# Interstitial supersaturation under a growing oxide: the square-root law

## The model and the result

Consider a planar interface between silicon and a growing oxide at a fixed temperature. The oxide thickness $X$ increases at the rate $v = dX/dt$. Let $C$ be the concentration of silicon self-interstitials at the interface and $C_*$ its value in thermal equilibrium. We call $S = C/C_*$ the supersaturation ratio and $S-1$ the excess.

The model rests on three premises.

1. **Injection.** Oxidation injects interstitials one at a time, $av$ of them per unit area and time. The coefficient $a$ is the number injected per unit volume of oxide grown.
2. **Pair loss.** Interstitials are removed two at a time at interface sites, which are neither used up nor blocked. The strength of this reaction is a coefficient $b$, in cm⁴/s, that counts interstitials and not pairs. Apart from this reaction the interstitials are dilute and do not interact.
3. **Thermal emission.** The reverse reaction emits pairs at a rate that depends on neither $C$ nor $v$.

The quantities $a$, $b$ and $C_*$ are positive and independent of $v$. We show that in a steady state without leakage into the bulk

$$S=\sqrt{1+\frac{av}{bC_*^2}}=\sqrt{1+x}. \tag{1}$$

Here $x$ is the reduced oxidation rate and $v_c$ the crossover rate:

$$x=\frac{v}{v_c},\qquad v_c=\frac{bC_*^2}{a}. \tag{2}$$

The first route solves a diffusion problem with a reacting boundary. The second counts individual interstitials and solves for their probability distribution.

## Route 1: continuum flux balance

### The net interface loss

By the law of mass action, the rate of pair removal is proportional to $C^2$. Write it as $\tfrac12 bC^2$ events per unit area and time. Each event removes two interstitials, so the gross loss is $bC^2$.

In equilibrium, with $v=0$ and $C=C_*$, detailed balance requires emission to cancel this loss. Emission therefore supplies $bC_*^2$ interstitials per unit area and time. By premise 3 it keeps that value during oxidation, and the net loss is $b(C^2-C_*^2)$.

### The flux into the crystal

Let $y$ be the depth below the interface, which is treated as a fixed boundary. The profile $c(y,t)$ obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2},$$

with a constant diffusivity $D$ and no reaction in the bulk. At the interface $c=C$. At a depth $L$ a perfect sink holds $c=C_*$.

In a steady state the second derivative vanishes, so the profile is a straight line. The flux into the crystal is then $D(C-C_*)/L$. Conservation of interstitials at the interface gives

$$av=b\,(C^2-C_*^2)+\frac{D}{L}\,(C-C_*). \tag{3}$$

### Solving the balance

Divide (3) by $bC_*^2$, and write $S_\lambda$ for $C/C_*$ in the presence of leakage:

$$x=S_\lambda^2-1+2\lambda\,(S_\lambda-1),\qquad \lambda=\frac{D}{2bC_*L}.$$

The leakage number $\lambda$ compares the diffusion velocity $D/L$ with the interface velocity $2bC_*$. Completing the square gives $(S_\lambda+\lambda)^2=(1+\lambda)^2+x$. One root is negative and cannot be a concentration ratio. The other is

$$S_\lambda=\sqrt{(1+\lambda)^2+x}-\lambda. \tag{4}$$

As $\lambda\to0$, equation (4) becomes $S=\sqrt{1+x}$, which is (1).

### How small the leakage has to be

Rationalizing the two excesses gives

$$S_\lambda-1=\frac{x}{\sqrt{(1+\lambda)^2+x}+1+\lambda},\qquad S-1=\frac{x}{\sqrt{1+x}+1}.$$

The first denominator is at least as large as the second. It is at most $1+\lambda$ times the second, because $(1+\lambda)^2+x\le(1+\lambda)^2(1+x)$. For every $v>0$, therefore,

$$\frac{1}{1+\lambda}\le\frac{S_\lambda-1}{S-1}\le1. \tag{5}$$

Leakage lowers the excess by a fraction no greater than $\lambda/(1+\lambda)$, whatever the oxidation rate. The condition for dropping it is $\lambda\ll1$.

### Stability of the steady state

Add a small disturbance $\delta c$ to the steady profile. It vanishes at $y=L$, and linearizing the interface balance gives $D\,\partial_y\delta c=2bC\,\delta c$ at $y=0$. This is a Sturm–Liouville problem, and its decay rates are positive because $D$ and $2bC$ are positive. Its modes are $\sin[\kappa(L-y)]\,e^{-D\kappa^2t}$, where

$$D\kappa\cos\kappa L+2bC\sin\kappa L=0.$$

The left side is positive for $0<\kappa L\le\pi/2$, so every root has $\kappa L>\pi/2$. Each mode thus decays with a time constant shorter than

$$\tau=\frac{4L^2}{\pi^2D}. \tag{6}$$

## Route 2: counting interstitials

### Events and their rates

This route uses neither a diffusion equation nor a rate law for the mean concentration. Take a silicon layer of depth $\ell$ and volume $\Omega$, under an interface patch of area $\Omega/\ell$. The layer exchanges no interstitials with the rest of the crystal. It is well mixed, meaning that every pair in it has the same chance of reacting.

The number $n$ of interstitials in the layer changes by three kinds of random event, each without memory of earlier ones.

| Event | Change of $n$ | Probability per unit time |
|---|---|---|
| Injection | $+1$ | $g=av\,\Omega/\ell$ |
| Pair emission | $+2$ | $h$ |
| Pair removal | $-2$ | $r\,n(n-1)$ |

Removal takes away $2r\,n(n-1)$ interstitials per unit time. Per unit area this is $2r\Omega\ell$ times $n(n-1)/\Omega^2$, so we define

$$b=2r\Omega\ell.$$

In equilibrium, the number of non-interacting defects has the Poisson distribution $P_n=e^{-n_*}n_*^n/n!$, with mean $n_*=C_*\Omega$. Detailed balance between the states $n$ and $n+2$ reads $hP_n=r(n+2)(n+1)P_{n+2}$. Inserting the Poisson weights fixes $h$, and the definitions of $g$ and $b$ fix $g/r$:

$$\frac{h}{r}=n_*^2,\qquad \frac{g}{r}=\frac{2av\,\Omega^2}{b}=2x\,n_*^2. \tag{7}$$

### The master equation

During oxidation, the probability $P_n$ of finding $n$ interstitials obeys

$$\frac{dP_n}{dt}=g(P_{n-1}-P_n)+h(P_{n-2}-P_n)+r\big[(n+2)(n+1)P_{n+2}-n(n-1)P_n\big],$$

with $P_n=0$ for negative $n$. Introduce the generating function $G=\sum_nP_nz^n$. Multiplying by $z^n$ and summing gives

$$\frac{\partial G}{\partial t}=g(z-1)G+h(z^2-1)G-r(z^2-1)\frac{\partial^2G}{\partial z^2}.$$

Set the time derivative to zero, divide by $r(z^2-1)$ and use (7). With $w=1+z$, and primes for derivatives with respect to $w$, the result is

$$G''=q(w)\,G,\qquad q(w)=n_*^2\left(1+\frac{2x}{w}\right). \tag{8}$$

The point $z=1$ is $w=2$. There $G=1$ by normalization, $G'$ is the mean number $m=\langle n\rangle$, and $G''=\langle n(n-1)\rangle$. Equation (8) at that point gives

$$\langle n(n-1)\rangle=n_*^2(1+x)\equiv Q. \tag{9}$$

The concentration is $m/\Omega$, so it remains to relate $m$ to $Q$. For that we need the distribution itself.

### The stationary distribution

Take $x>0$ and try a series $G=\sum_jc_jw^j$ in (8). The lowest order requires $c_0=0$, and the higher orders give

$$j(j+1)\,c_{j+1}=n_*^2\,(2x\,c_j+c_{j-1}),\qquad j\ge1.$$

If $c_1>0$, all later coefficients are positive. The series converges for every $w$, because (8) has no finite singular point other than $w=0$. Expanding each $w^j=(1+z)^j$ then gives positive coefficients of $z^n$, so the normalized series is a probability distribution. Steps of $+1$ and $-2$ connect every state to every other, which makes this stationary distribution unique.

To sum the series, put $G=w\,e^{-n_*w}f(\xi)$ with $\xi=2n_*w$. Equation (8) becomes Kummer's equation,

$$\xi\frac{d^2f}{d\xi^2}+(2-\xi)\frac{df}{d\xi}-\alpha f=0,\qquad \alpha=1+xn_*.$$

Its solution regular at the origin is the confluent hypergeometric function $M(\alpha,2,\xi)$, whose derivative is $\tfrac{\alpha}{2}M(\alpha+1,3,\xi)$. Evaluating $G'/G$ at $w=2$ gives the mean:

$$m=\frac12-n_*+n_*\alpha\,\frac{M(\alpha+1,3,4n_*)}{M(\alpha,2,4n_*)}. \tag{10}$$

### Bounding the mean

For a lower bound, consider $E=G'^2-qG^2$. By (8) its derivative is $E'=-q'G^2=2xn_*^2\,G^2/w^2$. Near $w=0$ we have $G\approx c_1w$, so $E(0)=c_1^2$. At the other end $E(2)=m^2-Q$. Integration gives

$$m^2-Q=c_1^2+2xn_*^2\int_0^2\frac{G^2}{w^2}\,dw>0.$$

For an upper bound, use the fact that the variance of $n$, which equals $Q+m-m^2$, cannot be negative. Hence

$$m\le\tfrac12+\sqrt{Q+\tfrac14}<\sqrt Q+1.$$

The mean lies within one interstitial of $\sqrt Q$. Dividing both bounds by $n_*$ and using (9) gives

$$\sqrt{1+x}<\frac{m}{n_*}<\sqrt{1+x}+\frac{1}{n_*}. \tag{11}$$

The ratio $m/n_*$ is the supersaturation ratio $C/C_*$ of the layer. Now enlarge the patch at fixed $\ell$, $b$ and $x$. Then $n_*\to\infty$, the two bounds meet, and $S=\sqrt{1+x}$. This is (1) again.

## What each route assumes

Both routes use the three premises of the model, a fixed temperature, detailed balance and a steady state at constant $v$. They differ in the following premises.

| | Route 1 | Route 2 |
|---|---|---|
| State variable | A smooth concentration without fluctuations | An integer with a probability distribution |
| Pair loss | Mass action, proportional to the square of the concentration | The same removal rate for every pair, without memory |
| Equilibrium input | The value $C_*$ | A Poisson distribution with mean $C_*\Omega$ |
| Transport | Fickian diffusion from a fixed boundary to a sink at depth $L$ | Complete mixing in a closed layer |
| Limit that gives (1) | $\lambda\to0$ | $n_*\to\infty$ at fixed $b$ |
| Departure before the limit | Lower excess, bounded by (5) | Higher excess, bounded by (11) |

Route 1 assumes that the rate of pair removal follows the square of the mean concentration. Route 2 derives this for a well-mixed layer: by (9) and (11), $\langle n(n-1)\rangle/m^2$ tends to 1 as the patch grows.

Route 2 assumes that nothing leaks into the crystal. Route 1 includes that leakage and derives the condition $\lambda\ll1$ for dropping it.

## Weak and strong injection

For weak injection, Taylor's theorem applied to (1) gives

$$\frac x2-\frac{x^2}{8}\le S-1\le\frac x2.$$

For $v\ll v_c$ the excess is therefore linear in the oxidation rate:

$$C-C_*\approx\frac{av}{2bC_*}.$$

In this limit the interface acts as a first-order sink with the recombination velocity $2bC_*$, the same velocity that appears in $\lambda$.

For strong injection, write $S=\sqrt x\,\sqrt{1+1/x}$. The second factor lies between 1 and $1+1/(2x)$. For $v\gg v_c$, therefore,

$$S\approx\sqrt{\frac{v}{v_c}},\qquad C\approx\sqrt{\frac{av}{b}}.$$

The supersaturation ratio varies as $v^{1/2}$, and $C_*$ drops out of the concentration.

Between the limits, define the local exponent $\nu$ as the slope of the excess against the rate on logarithmic axes. Using $dS/dx=1/(2S)$ and $x=S^2-1$,

$$\nu=\frac{d\ln(S-1)}{d\ln v}=\frac{x}{2S(S-1)}=\frac{S+1}{2S}. \tag{12}$$

The exponent falls steadily from 1 at equilibrium towards 1/2 at strong injection. A single pair reaction thus produces every slope between these two values.

The bend from slope 1 to slope 1/2 is spread over several decades of oxidation rate, as the logarithmic plot of the excess $S-1$ from (1) against $x$ shows. The curve stays below both limiting forms, approaching $x/2$ at weak injection and $\sqrt x$ at strong injection. At the crossover $v=v_c$ the local exponent is still 0.854, closer to the linear law than to the square-root law.

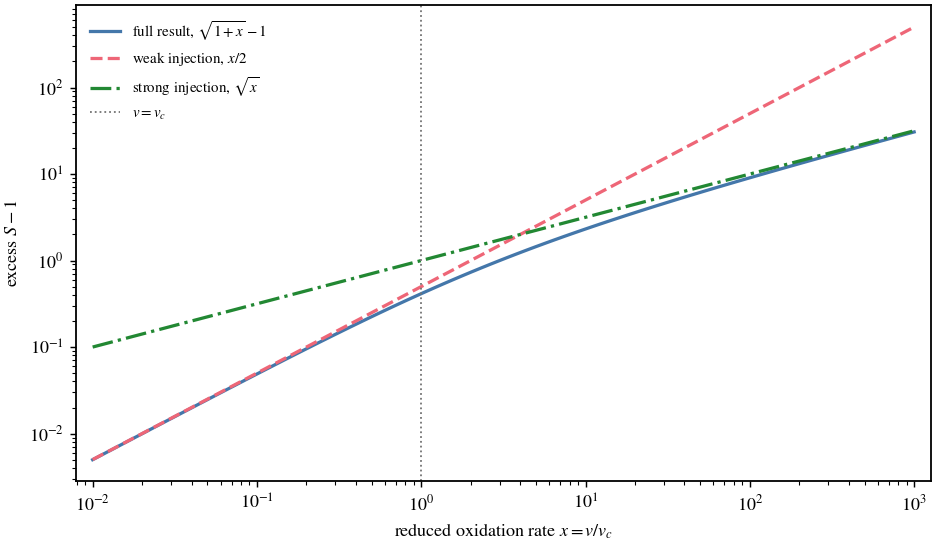

## Worked example: oxygen diluted to 0.1 atm at 1000 °C

### The oxidation rate

Take a model silicon wafer at 1000 °C, with an oxygen partial pressure $p$ of 0.1 atm in an inert diluent, at the moment when the oxide is 20 nm thick. Let the oxide follow the Deal–Grove law,

$$v=\frac{B}{2X+A},$$

with $B$ proportional to $p$ and $A$ independent of $p$. Take $a$, $b$ and $C_*$ to be independent of $p$ as well. All parameters in the following table are assumed, so the results belong to the model and not to measured silicon.

| Assumed parameter | Value |
|---|---|
| $B$ at 1 atm | 3 nm²/s |
| $A$ | 200 nm |
| $a$ | 2 × 10¹⁹ cm⁻³ |
| $b$ | 2 × 10⁻¹⁶ cm⁴/s |
| $C_*$ | 10¹² cm⁻³ |
| $D$ | 10⁻⁸ cm²/s |
| $L$ | 20 µm |

The oxidation rate is 0.00125 nm/s, and the crossover rate (2) is 1.00 × 10⁻⁴ nm/s. Their ratio is $x$ = 12.5, and (1) gives $S$ = 3.67. The strong-injection form $\sqrt x$ gives 3.54, which is closer than the 7.25 of the linear form $1+x/2$.

### The effect of dilution

At a fixed oxide thickness, $x$ is proportional to $p$. Equations (1) and (12) then give these values.

| $p$ (atm) | $x$ | $S$ | $S-1$ | $\nu$ |
|---|---|---|---|---|
| 1 | 125 | 11.2 | 10.2 | 0.545 |
| 0.1 | 12.5 | 3.67 | 2.67 | 0.636 |
| 0.01 | 1.25 | 1.50 | 0.500 | 0.833 |
| 0.001 | 0.125 | 1.06 | 0.0607 | 0.971 |

Dilution from 1 atm to 0.1 atm multiplies the oxidation rate by 0.10 and the excess by 0.262. The latter factor lies between the 0.10 of a linear law and the 0.316 of a pure square-root law, as (12) requires.

### Checking the premises in the model

**Leakage.** The leakage number is $\lambda$ = 0.0125, and (4) gives $S_\lambda$ = 3.665 against $S$ = 3.674. The excess is lower by 0.34 %, within the bound of 1.2 % set by (5).

**Steady state.** Differentiating the growth law gives the time scale on which the rate changes, $v/|dv/dt|=(2X+A)^2/(2B)$, which is 96000 s. The relaxation bound (6) is 162 s, more than a hundred times shorter.

**Finite numbers.** For closed layers with $n_*$ = 2 and $n_*$ = 10, equation (10) gives $m/n_*$ = 3.734 and 3.686. Both lie inside the bounds (11), and the larger layer is closer to (1).

### The threshold for stacking-fault growth

Model an extrinsic stacking fault as an inserted layer with $\sigma$ atoms and an energy $\gamma$ per unit area. Let it lie where the interstitial concentration is $C$, without disturbing that concentration, and leave out the line energy of its bounding dislocation.

A dilute interstitial has the chemical potential $k_BT\ln S$ relative to equilibrium, where $T$ is the absolute temperature and $k_B$ is Boltzmann's constant. Moving one interstitial into the fault changes the free energy by $\gamma/\sigma-k_BT\ln S$. Growth lowers the free energy when $S$ exceeds $S_f=\exp[\gamma/(\sigma k_BT)]$. By (1), this requires an oxidation rate above

$$v_f=v_c\,(S_f^2-1).$$

With assumed values of 0.06 J/m² for $\gamma$ and 1.5 × 10¹⁵ cm⁻² for $\sigma$, the threshold is $S_f$ = 1.26, and $v_f$ is 5.76 × 10⁻⁵ nm/s. Under 20 nm of oxide, this rate corresponds to an oxygen pressure of 0.00461 atm. At 0.1 atm the model wafer is above the threshold, and growth of the fault lowers its free energy.